# Shot-noise energy limit of coherent matrix multiplication: margin comments

**The result.** A lossless mesh applies a real orthogonal $N\times N$ matrix $U$ to real field amplitudes. The input light is in coherent states with $n$ photons in total on average, spread evenly over the outputs. Ideal homodyne detection then gives each output with relative rms error

$$e=\sqrt{\frac{N}{4n}},\qquad\text{so}\qquad w=\frac{h\nu}{4Ne^2}$$

is the optical energy per multiplication, excluding the local oscillator.

**Conventions.** An amplitude $\alpha$ is scaled so that $\alpha^2$ is a mean photon number per shot. One shot is one pulse in each input and yields one matrix–vector product. Wavelengths are vacuum values, and $\nu=c/\lambda$.

## Comments on the derivation

**1. At "real outputs": what the detector reads.** Output $k$ carries a real amplitude $\alpha_k$, positive or negative. It meets a local oscillator of real amplitude $\beta$ on a 50:50 splitter. The two detectors count independent Poisson numbers with means $(\beta+\alpha_k)^2/2$ and $(\beta-\alpha_k)^2/2$. The difference $D$ of the counts has

$$\langle D\rangle=2\beta\alpha_k,\qquad \operatorname{Var}D=\beta^2+\alpha_k^2 .$$

The estimate $X_k=D/(2\beta)$ therefore has mean $\alpha_k$, sign included, and variance

$$\operatorname{Var}X_k=\frac14\left(1+\frac{\alpha_k^2}{\beta^2}\right)\;\longrightarrow\;\frac14\quad(\beta\to\infty).$$

**2. At the factor 4: does it depend on the quadrature convention?** The limit $1/4$ is the coherent-state variance of $(\hat a+\hat a^\dagger)/2$. With $(\hat a+\hat a^\dagger)/\sqrt2$ the variance is $1/2$, but the mean is $\sqrt2\,\alpha_k$. The ratio of rms noise to mean is $1/(2|\alpha_k|)$ in both cases.

**3. At "spread evenly": where the premise enters.** An orthogonal matrix preserves the sum of squares, so $\sum_k\alpha_k^2=n$. Even spreading makes $|\alpha_k|=\sqrt{n/N}$, and comment 2 gives

$$e=\frac{1}{2\sqrt{n/N}}=\sqrt{\frac{N}{4n}} .$$

If the outputs are uneven, the same expression holds for the error of the whole vector:

$$\frac{\sum_k\langle (X_k-\alpha_k)^2\rangle}{\sum_k\alpha_k^2}=\frac{N/4}{n}.$$

**4. At "per multiplication": why a factor $1/N$ survives.** Solving for the photon number gives $n=N/(4e^2)$, which is $1/(4e^2)$ photons per output whatever the size of the matrix. Each output is a sum of $N$ products $U_{kj}x_j$, so the shot performs $N^2$ multiplications. Hence

$$w=\frac{h\nu\,n}{N^2}=\frac{h\nu}{4Ne^2}.$$

The photon number per multiplication, $n/N^2=1/(4Ne^2)$, falls below one when $N>1/(4e^2)$. This is no contradiction, because the relative error is set by the photons per output and not by the photons per product.

**5. At "excluding the local oscillator": what is left out.** Suppose the excess variance in comment 1 is to be a fraction $\varepsilon=\alpha_k^2/\beta^2$ of the limit. Each oscillator pulse then holds $\alpha_k^2/\varepsilon$ photons, and all $N$ of them hold $n/\varepsilon$. For $\varepsilon<1$ the excluded energy exceeds the counted energy.

**6. Values.** Take a model silicon nitride mesh with $N=$ 16, $\lambda=$ 780 nm and $e=$ 5 percent. The ideal limit needs 1600 photons per shot, or 100 per output. The energy per multiplication is 1.59 × 10⁻¹⁸ J, which equals 6.25 photon energies.

## An inverse problem: what do the readings say about the mesh?

The model mesh now has two imperfections.

- Every path from input to detected count has the same power efficiency $\eta$.
- From shot to shot, all input amplitudes are multiplied by a common factor $1+g$, where $g$ is Gaussian with mean zero and standard deviation $f$.

The local oscillator is strong, as in the limit of comment 1. The following readings of $e$ at one output were made up for this exercise and rounded as data are. The outputs are evenly filled, and $E$ is the total signal energy per shot entering the mesh at $g=0$.

| Run | $E$ (J) | $e$ (percent) |
|---|---|---|
| 1 | 5.0 × 10⁻¹⁶ | 7.45 |
| 2 | 1.0 × 10⁻¹⁵ | 5.42 |
| 3 | 8.0 × 10⁻¹⁵ | 2.68 |

Each run has $M=$ 5000 independent shots. Readings are rounded to steps of $q=$ 0.01 percent. The energy scale, common to all runs, has a relative standard uncertainty $\kappa=$ 3 percent.

**Task.** Infer $\eta$ and $f$ from runs 1 and 3, and test the model on run 2. Then find the energy per multiplication that this mesh needs for an error of 5 percent, with its uncertainty.

## Comments on the solution

**7. Why loss does not lower the noise.** Loss turns the mode $\hat a$ into $\sqrt\eta\,\hat a+\sqrt{1-\eta}\,\hat v$, with $\hat v$ in vacuum. The quadrature variance stays at $\eta/4+(1-\eta)/4=1/4$, while the mean shrinks by $\sqrt\eta$. For a positive output, a shot gives

$$y=\sqrt{\frac{\eta n}{N}}\,(1+g)+r,\qquad \operatorname{Var}r=\frac14 ,$$

where $n=E/(h\nu)$. At fixed $g$ the light is still coherent, so the variance of $r$ does not depend on $g$. Dividing by the mean output gives

$$e^2=\frac{N}{4\eta n}+f^2 .$$

**8. The inversion is a straight line.** Put $u=e^2$ and $x=1/n=h\nu/E$. Then $u=Ax+B$, with $A=N/(4\eta)$ and $B=f^2$. Runs 1 and 3 give

$$A=\frac{u_1-u_3}{x_1-x_3},\qquad B=\frac{x_1u_3-x_3u_1}{x_1-x_3},\qquad \eta=\frac{N}{4A},\qquad f=\sqrt B .$$

The values are $A=$ 10.1, $\eta=$ 0.395 and $f=$ 1.99 percent.

**9. How uncertain is one reading?** Let the mean output used as divisor be known from calibration without error. A run then averages $M$ squares of a Gaussian variable of variance $u$. Since its fourth moment is $3u^2$, each square has variance $3u^2-u^2=2u^2$, and the average has variance $2u^2/M$. Take the rounding error of $e$ as uniform over one step, with variance $q^2/12$. To first order it shifts $u$ by $2e$ times that error. Together,

$$\sigma_i^2=\frac{2u_i^2}{M}+\frac{u_iq^2}{3}.$$

**10. From readings to parameters.** The runs are independent, and the propagation is to first order. An error in the energy scale multiplies every $n$ by the same factor. It therefore changes $\eta$ by the inverse factor and leaves $B$ alone, because $B$ is a ratio of terms linear in $x$. Thus

$$\left(\frac{\sigma_\eta}{\eta}\right)^2=\frac{\sigma_1^2+\sigma_3^2}{(u_1-u_3)^2}+\kappa^2,\qquad
\sigma_f=\frac{\sigma_B}{2f},\qquad \sigma_B=\frac{\sqrt{x_1^2\sigma_3^2+x_3^2\sigma_1^2}}{x_1-x_3}.$$

The results with standard errors are

- $\eta=$ 0.395 ± 0.015
- $f=$ (1.99 ± 0.04) percent

**11. The reading that was held back.** With $s=(x_2-x_3)/(x_1-x_3)$, the line predicts $u_2=su_1+(1-s)u_3$, that is, $e_2=$ 5.45 percent against the reading of 5.42 percent. The energy scale cancels in $s$. The difference between observed and predicted $u_2$ has variance

$$\sigma_2^2+s^2\sigma_1^2+(1-s)^2\sigma_3^2 ,$$

and it amounts to 0.45 standard errors. Run 2 is consistent with the model.

**12. The energy this mesh needs.** Let $e$ now be the target and $u=e^2$. Comment 7 gives

$$n=\frac{N}{4\eta\,(e^2-f^2)},\qquad \frac{w_{\text{mesh}}}{w}=\frac{1}{\eta\,(1-f^2/e^2)} .$$

The required energy diverges as $e$ approaches $f$ from above, since more light does not reduce the common fluctuation. Here $n=$ 4810, and the ratio to the ideal limit is 3.01.

The model mesh is compared with the ideal limit in the figure, which shows the relative error $e$ against the signal energy $E$ per shot for $N=$ 16 and $\lambda=$ 780 nm, with $\eta=$ 0.395 and $f=$ 1.99 percent for the mesh. With more light the mesh curve, drawn through runs 1 and 3, levels off at $f$, while the ideal error keeps falling. At the target error of 5 percent, the horizontal distance between the two curves is the energy ratio found above.

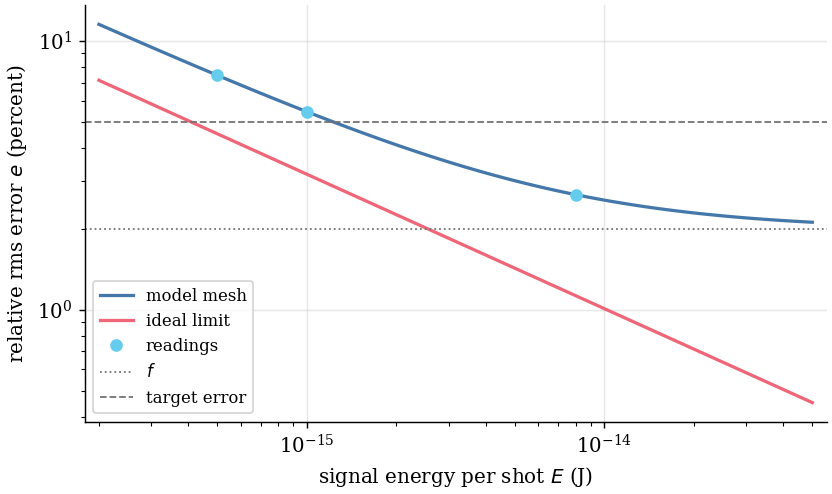

**13. Do not combine the errors of $\eta$ and $f$ as if independent.** Both come from the same two readings. The covariance from reading errors is

$$\operatorname{Cov}(A,B)=-\frac{x_3\sigma_1^2+x_1\sigma_3^2}{(x_1-x_3)^2}<0 .$$

In $n=A/(u-B)$, errors of $A$ and $B$ with the same sign add, so a negative covariance reduces the uncertainty. The direct route uses the readings themselves:

$$\frac1n=x_3+(x_1-x_3)\frac{u-u_3}{u_1-u_3}.$$

Differentiation with respect to $u_1$ and $u_3$ gives the relative error due to the readings,

$$\rho=n\,\frac{x_1-x_3}{(u_1-u_3)^2}\sqrt{(u-u_3)^2\sigma_1^2+(u_1-u)^2\sigma_3^2}.$$

This is 2.0 percent. Dropping the covariance would give 2.5 percent. The energy scale enters $n$ as a common factor, so the full relative error is $\sqrt{\rho^2+\kappa^2}=$ 3.6 percent.

**14. Answer.** At a target error of 5 percent, the model mesh needs 4.78 × 10⁻¹⁸ J per multiplication, with a standard error of 1.7 × 10⁻¹⁹ J. The ideal limit for the same target is 1.59 × 10⁻¹⁸ J. Both figures exclude the local oscillator.